# The BCS specific-heat jump without an isotropic gap

**Result with an isotropic gap.** The specific heat of a BCS superconductor jumps at $T_c$ by

$$\frac{\Delta C}{\gamma T_c}=\frac{12}{7\zeta(3)},\qquad \gamma=\frac{2\pi^2}{3}N_0k^2 .$$

The ratio is 1.426. The assumption examined here is that the gap has the same magnitude everywhere on the Fermi surface.

## Conventions and premises

- $N_0$: density of states per spin and unit volume, constant near the Fermi level. All sums are per unit volume.
- $\xi$: normal-state energy measured from the Fermi level.
- $\langle\cdots\rangle$: average over the Fermi surface, weighted with the local density of states, so that $\sum_{\mathbf k}\to N_0\int d\xi\,\langle\cdots\rangle$.
- Pairing interaction: $V_{\mathbf k\mathbf k'}=-V\varphi_{\mathbf k}\varphi_{\mathbf k'}$ for $|\xi|,|\xi'|<W$, zero otherwise. $V>0$ does not depend on temperature, and $\varphi$ is real and depends on direction alone.
- Limit $W/kT_c\to\infty$; mean-field theory; independent quasiparticles.

The gap is then $\Delta_{\mathbf k}=\Delta(T)\,\varphi_{\mathbf k}$, and $E=\sqrt{\xi^2+\Delta^2\varphi^2}$. A constant factor in $\varphi$ can be moved into $\Delta$, so for $\langle\varphi\rangle\neq0$ we set $\langle\varphi\rangle=1$. The isotropic case is $\varphi=1$.

## Where the assumption enters

**First place: the specific heat.** Start from

$$S=-2k\sum_{\mathbf k}\left[f\ln f+(1-f)\ln(1-f)\right],\qquad f=\frac{1}{e^{E/kT}+1}.$$

Since $\ln[(1-f)/f]=E/kT$, the derivative $C=T\,dS/dT$ is

$$C=\frac{2}{T}\sum_{\mathbf k}\left(-\frac{\partial f}{\partial E}\right)\left[E^2-\frac{T}{2}\,\varphi_{\mathbf k}^2\,\frac{d\Delta^2}{dT}\right].$$

As $T\to T_c$ from below, $\Delta\to0$. The entropy and the $E^2$ term go over continuously into their normal-state values; the latter gives $C_n=\gamma T$. The second term is absent above $T_c$. With $\int_{-\infty}^{\infty}(-\partial f/\partial\xi)\,d\xi=1$ it leaves

$$\Delta C=-N_0\langle\varphi^2\rangle\left.\frac{d\Delta^2}{dT}\right|_{T_c^-}.$$

Isotropy replaces $\langle\varphi^2\rangle$ by 1.

**Second place: the slope of $\Delta^2$.** The gap equation is

$$\frac{1}{N_0V}=\left\langle\varphi^2\int_0^W d\xi\,\frac{\tanh(E/2kT)}{E}\right\rangle .$$

Use the expansion

$$\frac{\tanh(E/2kT)}{E}=4kT\sum_{n=0}^{\infty}\frac{1}{\omega_n^2+E^2},\qquad \omega_n=(2n+1)\pi kT .$$

The term of first order in $\Delta^2\varphi^2$ has the coefficient

$$-4kT\sum_n\int_0^\infty\frac{d\xi}{(\omega_n^2+\xi^2)^2}=-\pi kT\sum_n\frac{1}{\omega_n^3}=-\frac{b}{(kT)^2},\qquad b=\frac{7\zeta(3)}{8\pi^2}.$$

The term of order zero depends on $W/kT$. Between $T_c$ and $T$ it grows by

$$\int_{W/2kT_c}^{W/2kT}\frac{\tanh y}{y}\,dy\;\to\;\ln\frac{T_c}{T}.$$

Subtract the gap equation at $T_c$, where $\Delta=0$:

$$\langle\varphi^2\rangle\ln\frac{T_c}{T}=b\,\langle\varphi^4\rangle\frac{\Delta^2}{(kT)^2}+O(\Delta^4).$$

Hence

$$\left.\frac{d\Delta^2}{dT}\right|_{T_c^-}=-\frac{8\pi^2k^2T_c}{7\zeta(3)}\,\frac{\langle\varphi^2\rangle}{\langle\varphi^4\rangle}.$$

Isotropy replaces the last fraction by 1.

## The jump with the assumption dropped

Insert the slope into $\Delta C$ and divide by $\gamma T_c$:

$$\boxed{\frac{\Delta C}{\gamma T_c}=\frac{12}{7\zeta(3)}\,\frac{\langle\varphi^2\rangle^2}{\langle\varphi^4\rangle}}$$

**Sign.** From $\langle\varphi^4\rangle-\langle\varphi^2\rangle^2=\langle(\varphi^2-\langle\varphi^2\rangle)^2\rangle\ge0$, the second factor is at most 1. Under the stated premises, anisotropy cannot raise the ratio.

**First correction.** Write $\varphi=1+a$ with $\langle a\rangle=0$. Then

$$\langle\varphi^2\rangle^2=1+2\langle a^2\rangle+O(a^4),\qquad \langle\varphi^4\rangle=1+6\langle a^2\rangle+O(a^3),$$

and therefore

$$\frac{\Delta C}{\gamma T_c}=\frac{12}{7\zeta(3)}\left[1-4\langle a^2\rangle+O(a^3)\right].$$

There is no linear term. The numerator contributes $+2\langle a^2\rangle$ and the denominator $-6\langle a^2\rangle$.

**Limiting case.** Take two halves of the Fermi surface with $\varphi=1+s$ and $\varphi=1-s$. The factor is

$$\frac{(1+s^2)^2}{1+6s^2+s^4}.$$

At $s=1$ one half has no gap, and the factor is $1/2$: half of the surface produces the jump, while $\gamma$ counts all of it.

## Size in a model metal

Consider a model superconducting metal with a spherical Fermi surface, a uniform density of states over it, and a uniaxial gap:

$$\varphi=1+\epsilon P_2(\cos\theta),\qquad P_2(u)=\frac{3u^2-1}{2}.$$

The averages are

$$\langle\varphi^2\rangle=1+\frac{\epsilon^2}{5},\qquad \langle\varphi^4\rangle=1+\frac{6\epsilon^2}{5}+\frac{8\epsilon^3}{35}+\frac{3\epsilon^4}{35}.$$

So $\langle a^2\rangle=\epsilon^2/5$, and the first correction is $-4\epsilon^2/5$. The amplitudes $\epsilon$ in the table are assumed. "Full" means the boxed formula with all powers of $\epsilon$.

| $\epsilon$ | first correction, % | full correction, % | full $\Delta C/(\gamma T_c)$ |
|---|---|---|---|
| 0.1 | -0.80 | -0.81 | 1.415 |
| 0.2 | -3.20 | -3.23 | 1.380 |
| 0.3 | -7.20 | -7.04 | 1.326 |

Take $\epsilon=$ 0.2 as the working case. The gap at the poles is then 1.33 times the gap at the equator. The first correction moves the ratio from 1.426 to 1.380.

The first correction agrees closely with the full formula at small $|\epsilon|$ but exaggerates the reduction at large $|\epsilon|$, as the plot of $\Delta C/(\gamma T_c)$ against $\epsilon$ for the uniaxial gap shows. At $\epsilon=1$ it gives 0.285, while the full formula gives 0.817. The full curve has its maximum at the isotropic point $\epsilon=0$ and, for equal $|\epsilon|$, lies lower on the positive side.

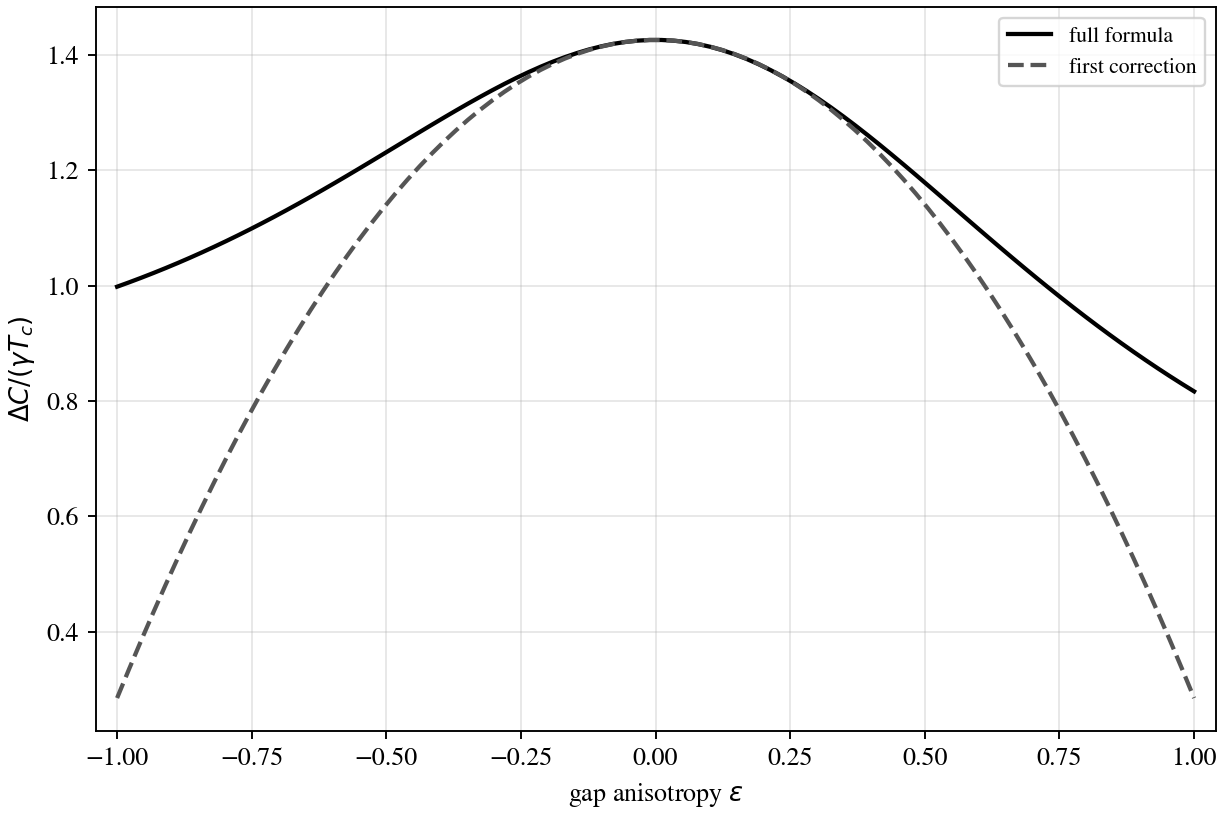

**Comparison with a reading.** Let the model metal have a made-up reading $\Delta C/(\gamma T_c)=$ 1.6. This lies 12.2 % above the isotropic result. The anisotropy correction has the opposite sign, so it widens the discrepancy: relative to the full anisotropic result for $\epsilon=$ 0.2, the reading is 15.9 % too high.

No other choice of $\varphi$ helps. The boxed formula would require

$$\frac{\langle\varphi^4\rangle}{\langle\varphi^2\rangle^2}=\frac{12}{7\zeta(3)}\Big/\left(\frac{\Delta C}{\gamma T_c}\right)_{\text{reading}},$$

which is 0.891, below the lower bound of 1. If the reading is accurate, dropping isotropy is not enough: at least one of the other premises listed at the start must fail.